\section{Switching resistance and capacitance from ring frequency and current}

A ring oscillator yields two readings: its frequency and the mean current it draws from the supply. The frequency fixes the delay of a stage, and the current divided by the frequency is the charge that the whole ring takes from the supply in each period. Together they determine a capacitance $C$ and a resistance $R$ for which the stage delay is $RC$.

\subsection{Premises and conventions}

The ring consists of $N$ identical inverting stages in a closed loop, with $N$ odd and $N\ge 3$. Each stage consists of an inverter and the line from its output to the input of the next inverter. The following premises hold.

\begin{enumerate}
\item The oscillation is periodic with frequency $f$ and period $T=1/f$. A single transition travels around the loop, so that the next threshold crossing at a given input occurs when this transition has gone around once.
\item The supply voltage $V_{DD}$ is constant. Within each period every point of a line goes from $0$ to $V_{DD}$ and back once, and the whole line reaches each of the two levels before it is driven back.
\item All capacitance is linear and connects a line to ground or to the supply rail. The line has series resistance but no conductance to its surroundings.
\item A constant quiescent current $I_q$ flows from the supply to ground in parallel with the switching currents. If $I_{DD}$ is the mean supply current of the oscillating ring, the dynamic current is
\begin{equation}
I_{dyn}=I_{DD}-I_q .
\label{eq:idyn}
\end{equation}
\item Apart from $I_q$, the pull-down device carries no current while the line is being charged, and the pull-up device carries none while it is being discharged.
\end{enumerate}

Delays are measured from one inverter input to the next, between crossings of $V_{DD}/2$. A rising input produces a falling crossing at the next input after $t_{HL}$; a falling input produces a rising crossing after $t_{LH}$. The stage delay is the mean
\begin{equation}
t_p=\frac{t_{HL}+t_{LH}}{2}.
\label{eq:tpdef}
\end{equation}
The switching resistance is defined by
\begin{equation}
t_p=RC ,
\label{eq:rdef}
\end{equation}
with no factor $\ln 2$. Here $C$ is the total capacitance of one stage, including the line, the inverter output and the input of the next inverter.

\subsection{From frequency to stage delay}

Let the input of one inverter cross $V_{DD}/2$ upwards at time zero. The next input crosses downwards after $t_{HL}$, the one after that upwards after a further $t_{LH}$, and so on in alternation. Because $N$ is odd, the transition returns to its starting point inverted. This first lap contains one more falling response than rising responses and takes
\begin{equation}
T_1=\frac{N+1}{2}\,t_{HL}+\frac{N-1}{2}\,t_{LH}.
\label{eq:lap1}
\end{equation}
The second lap starts with a downward crossing, so the two delays exchange roles:
\begin{equation}
T_2=\frac{N+1}{2}\,t_{LH}+\frac{N-1}{2}\,t_{HL}.
\label{eq:lap2}
\end{equation}
After it the input again crosses upwards, and one period is complete. Adding the laps and using \eqref{eq:tpdef} gives
\begin{equation}
T=T_1+T_2=N(t_{HL}+t_{LH})=2Nt_p,
\qquad
t_p=\frac{1}{2Nf}.
\label{eq:period}
\end{equation}
The factor 2 counts the two laps. Unequal rise and fall delays do not alter the result, since each occurs $N$ times per period.

\subsection{From current to capacitance}

Divide the line of one stage into points $j$ with voltages $v_j$, joined by the series resistances of the line. Point $j$ has capacitance $C_{g,j}$ to ground and $C_{s,j}$ to the supply rail. Let $i_p$ be the current from the supply through the pull-up device, and $i_n$ the current through the pull-down device to ground, both without their quiescent parts.

Kirchhoff's current law is summed over all points of the line. Each current through a series resistance leaves one point and enters another, so it cancels in the sum. What remains is
\begin{equation}
i_p-i_n=\sum_j (C_{g,j}+C_{s,j})\frac{dv_j}{dt}.
\label{eq:kcl}
\end{equation}
The supply also feeds the capacitors tied to its rail, whose voltages are $V_{DD}-v_j$. The switching current drawn by the stage is therefore
\begin{equation}
i_s=i_p-\sum_j C_{s,j}\frac{dv_j}{dt}.
\label{eq:is}
\end{equation}
Over a full period each $v_j$ returns to its initial value, and the sum in \eqref{eq:is} integrates to zero. The charge drawn per period is thus the charge through the pull-up device.

Split the period into an interval $A$, in which the line goes from $0$ to $V_{DD}$, and an interval $B$, in which it returns to $0$. By premise 5, $i_n=0$ in $A$ and $i_p=0$ in $B$. Integration of \eqref{eq:kcl} over $A$ then gives
\begin{equation}
\int_0^T i_s\,dt=\int_A i_p\,dt
=\sum_j (C_{g,j}+C_{s,j})\,V_{DD}=CV_{DD}.
\label{eq:charge}
\end{equation}
The division of the capacitance between ground and supply has dropped out, and so has the series resistance of the line. That resistance affects the time at which the charge arrives, and hence $t_p$, but not the amount of charge.

Each of the $N$ stages takes the charge \eqref{eq:charge} once per period. The mean switching current is the total charge multiplied by the frequency:
\begin{equation}
I_{dyn}=N\,C\,V_{DD}\,f,
\qquad
C=\frac{I_{dyn}}{N V_{DD} f}.
\label{eq:c}
\end{equation}
There is no factor 2 here. A stage makes two transitions per period, but a net charge $CV_{DD}$ is taken from the supply per period, not per transition.

\subsection{The switching resistance}

Insert \eqref{eq:period} and \eqref{eq:c} into the definition \eqref{eq:rdef}:
\begin{equation}
R=\frac{t_p}{C}
=\frac{1}{2Nf}\,\frac{N V_{DD} f}{I_{dyn}}
=\frac{V_{DD}}{2I_{dyn}} .
\label{eq:r}
\end{equation}
Both the number of stages and the frequency cancel. To see that the current itself is also independent of $N$, eliminate $f$ from \eqref{eq:c} by means of \eqref{eq:period}:
\begin{equation}
I_{dyn}=\frac{CV_{DD}}{2t_p}.
\label{eq:inoN}
\end{equation}
Two rings built from stages with the same $C$ and $t_p$ but with different $N$ draw the same dynamic current. The longer ring has more nodes to charge, but it charges each of them less often in the same proportion.

The dynamic power follows from \eqref{eq:r} as
\begin{equation}
P_{dyn}=V_{DD}I_{dyn}=\frac{V_{DD}^2}{2R},
\qquad
P_{dyn}\,t_p=\frac{CV_{DD}^2}{2}.
\label{eq:power}
\end{equation}
The product of ring power and stage delay is half the energy $CV_{DD}^2$ that the supply delivers to one stage per period.

\subsection{What current through both devices changes}

Now drop premise 5 and keep the others. Integration of \eqref{eq:kcl} over $A$ gives $\int_A i_p\,dt=CV_{DD}+\int_A i_n\,dt$, and the pull-up device may also conduct during $B$. The charge per stage and period becomes
\begin{equation}
\int_0^T i_s\,dt=CV_{DD}+Q_x,
\qquad
Q_x=\int_A i_n\,dt+\int_B i_p\,dt .
\label{eq:qx}
\end{equation}
The expression for $C$ in \eqref{eq:c} then returns an apparent capacitance
\begin{equation}
C'=\frac{I_{dyn}}{N V_{DD} f}=C+\frac{Q_x}{V_{DD}},
\qquad
R'=\frac{V_{DD}}{2I_{dyn}}=\frac{t_p}{C'} .
\label{eq:apparent}
\end{equation}
For $Q_x>0$ the capacitance is overestimated and the resistance is underestimated by the same factor. Their product is still the stage delay, because \eqref{eq:period} does not involve the current.

\subsection{Check with constant drive currents}

A stage with explicit devices tests the factor 2 in \eqref{eq:r}. Let the line have no series resistance. When the input falls through $V_{DD}/2$, the pull-up device delivers a constant current $I_p$ until the line reaches $V_{DD}$. When the input rises through $V_{DD}/2$, the pull-down device draws a constant current $I_n$ until the line reaches $0$. The line covers half the swing in
\begin{equation}
t_{LH}=\frac{CV_{DD}}{2I_p},
\qquad
t_{HL}=\frac{CV_{DD}}{2I_n}.
\label{eq:ramps}
\end{equation}

A full rise takes $2t_{LH}$. The input stays below threshold for the lap time $T_2$ of \eqref{eq:lap2}, which is at least $2t_{LH}+t_{HL}$ for $N\ge3$. The rise is therefore complete before the input switches back. The same argument with $T_1$ holds for the fall, so premise 2 is satisfied.

The mean supply current is the charge $NCV_{DD}$ divided by the period $N(t_{HL}+t_{LH})$:
\begin{equation}
I_{dyn}=\frac{CV_{DD}}{t_{HL}+t_{LH}}
=\frac{2I_pI_n}{I_p+I_n}.
\label{eq:harm}
\end{equation}
This is the harmonic mean of the two drive currents, and \eqref{eq:r} becomes
\begin{equation}
R=\frac{V_{DD}}{4}\left(\frac1{I_p}+\frac1{I_n}\right).
\label{eq:rharm}
\end{equation}
In this model $R$ depends on the drive currents and the supply voltage but not on the load.

For $I_p=I_n=I_{on}$ the result can be read directly from the sequence of events. A transition starts somewhere in the ring every $t_p$, and every second one is a rise. Rises thus start at intervals of $2t_p$, and each lasts $2t_p$. At any time one node is being charged, so the supply current is constant and equal to $I_{on}$. This agrees with \eqref{eq:harm}.

\subsection{Check with linear switches}

A second model shows where the full swing of premise 2 enters. The line again has no series resistance. The pull-up device is a resistance $R_s$ to the supply, connected while the input is below $V_{DD}/2$; the pull-down device is an equal resistance to ground, connected while the input is above it. The line approaches each level exponentially with time constant $R_sC$, and it is driven back before it arrives.

Consider the periodic motion in which rise and fall are mirror images. The line voltage then moves between $xV_{DD}$ and $(1-x)V_{DD}$, with $0<x<1/2$. During a rise that starts at $t=0$,
\begin{equation}
V_{DD}-v(t)=(1-x)V_{DD}\,e^{-t/(R_sC)} .
\label{eq:exp}
\end{equation}
Setting $v(t_p)=V_{DD}/2$ gives the delay
\begin{equation}
t_p=R_sC\ln[2(1-x)] .
\label{eq:tplin}
\end{equation}
The rise ends after half a period, $Nt_p$, at $v=(1-x)V_{DD}$. Equation \eqref{eq:exp} then requires
\begin{equation}
x=(1-x)\,[2(1-x)]^{-N},
\qquad\text{or}\qquad
x(1-x)^{N-1}=2^{-N}.
\label{eq:x}
\end{equation}

The left side of the second form increases from zero up to $x=1/N$ and decreases from there to $x=1$. On the decreasing branch it equals $2^{-N}$ at $x=1/2$, which is the state without any swing. The oscillation is the one other solution, with $x<1/N$. This bound also limits its size:
\begin{equation}
x=2^{-N}(1-x)^{-(N-1)}
<2^{-N}\left(1+\frac{1}{N-1}\right)^{N-1}
<e\,2^{-N}.
\label{eq:bound}
\end{equation}

The supply delivers $(1-2x)CV_{DD}$ to each stage per period. The two extraction formulas therefore return
\begin{equation}
C'=(1-2x)\,C,
\qquad
R'=\frac{V_{DD}}{2I_{dyn}}=R_s\,\frac{\ln[2(1-x)]}{1-2x}.
\label{eq:lin}
\end{equation}
For $N=3$, equation \eqref{eq:x} has the solution $x=(3-\sqrt5)/4$. With $\varphi=(1+\sqrt5)/2$ one finds $C'=C/\varphi$ and $R'=R_s\,\varphi\ln\varphi$. The solutions for three short rings are as follows.

\begin{center}
\begin{tabular}{cccc}
$N$ & $C'/C$ & $t_p/(R_sC)$ & $R'/R_s$\\ \hline
3 & 0.618 & 0.481 & 0.779\\
5 & 0.928 & 0.656 & 0.708\\
7 & 0.984 & 0.685 & 0.696
\end{tabular}
\end{center}

By \eqref{eq:bound}, $x$ tends to zero as $N$ grows, and
\begin{equation}
\lim_{N\to\infty}R'=R_s\ln 2 .
\label{eq:ln2}
\end{equation}
Two consequences follow. The switching resistance defined by $t_p=RC$ is not the resistance of the switch: in the limit of full swing it is smaller by the factor $\ln2$. And the independence of $N$ rests on the full swing, which in this model is approached with a deficit $2x$ below $2e\,2^{-N}$.

The rise in the three-stage ring ends at only 0.809 $V_{DD}$, whereas with seven stages it reaches 0.992 $V_{DD}$. The curves show the line voltage \eqref{eq:exp} during one rise for $N=3$, 5 and 7, with time measured in half periods $T/2$. A longer ring crosses the threshold earlier in the half period, which leaves the line more of it to approach the supply level.

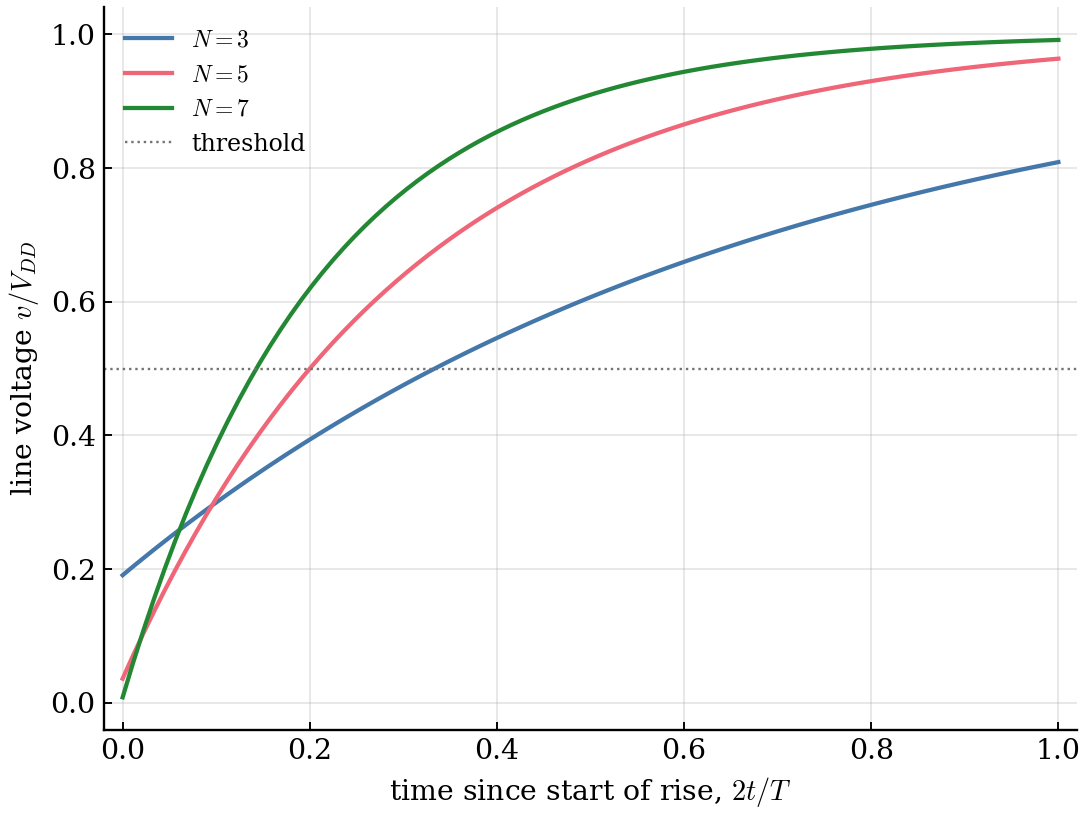

\subsection{Numerical illustration: a wire-loaded ring}

Take a model ring of the 28 nm generation in which every stage drives a copper line of length 50 $\mu$m. It has 101 stages and runs at 0.9 V. The readings given for this exercise are a frequency of 90 MHz, a mean supply current of 103 $\mu$A while oscillating, and a quiescent current of 4 $\mu$A. Premises 1 to 5 are taken to hold.

The dynamic current from \eqref{eq:idyn} is 99 $\mu$A. The frequency and \eqref{eq:period} give a stage delay of 55.0 ps. Equation \eqref{eq:c} gives the capacitance per stage,
\begin{equation}
C=\frac{I_{dyn}}{N V_{DD} f}=12.1\ \mathrm{fF},
\end{equation}
and \eqref{eq:r} gives the switching resistance,
\begin{equation}
R=\frac{V_{DD}}{2I_{dyn}}=4.55\ \mathrm{k}\Omega .
\end{equation}
The product $RC$ is 55.0 ps, equal to the delay obtained from the frequency. The dynamic power is 89.1 $\mu$W.

To separate the line from the inverters, let the line have an assumed capacitance of 0.2 fF/$\mu$m. Its contribution is then 10 fF, and 2.10 fF remain for the inverter output and the next input. In this model the line accounts for 82.6 percent of the switched capacitance.

If the quiescent current were not subtracted, the same formulas would give 12.6 fF and 4.37 k$\Omega$. The capacitance would be too large and the resistance too small by the common factor $I_{DD}/I_{dyn}=$ 1.04, while their product would still equal the stage delay. Agreement of $RC$ with $t_p$ therefore does not test the current reading; the separation into $R$ and $C$ depends on it.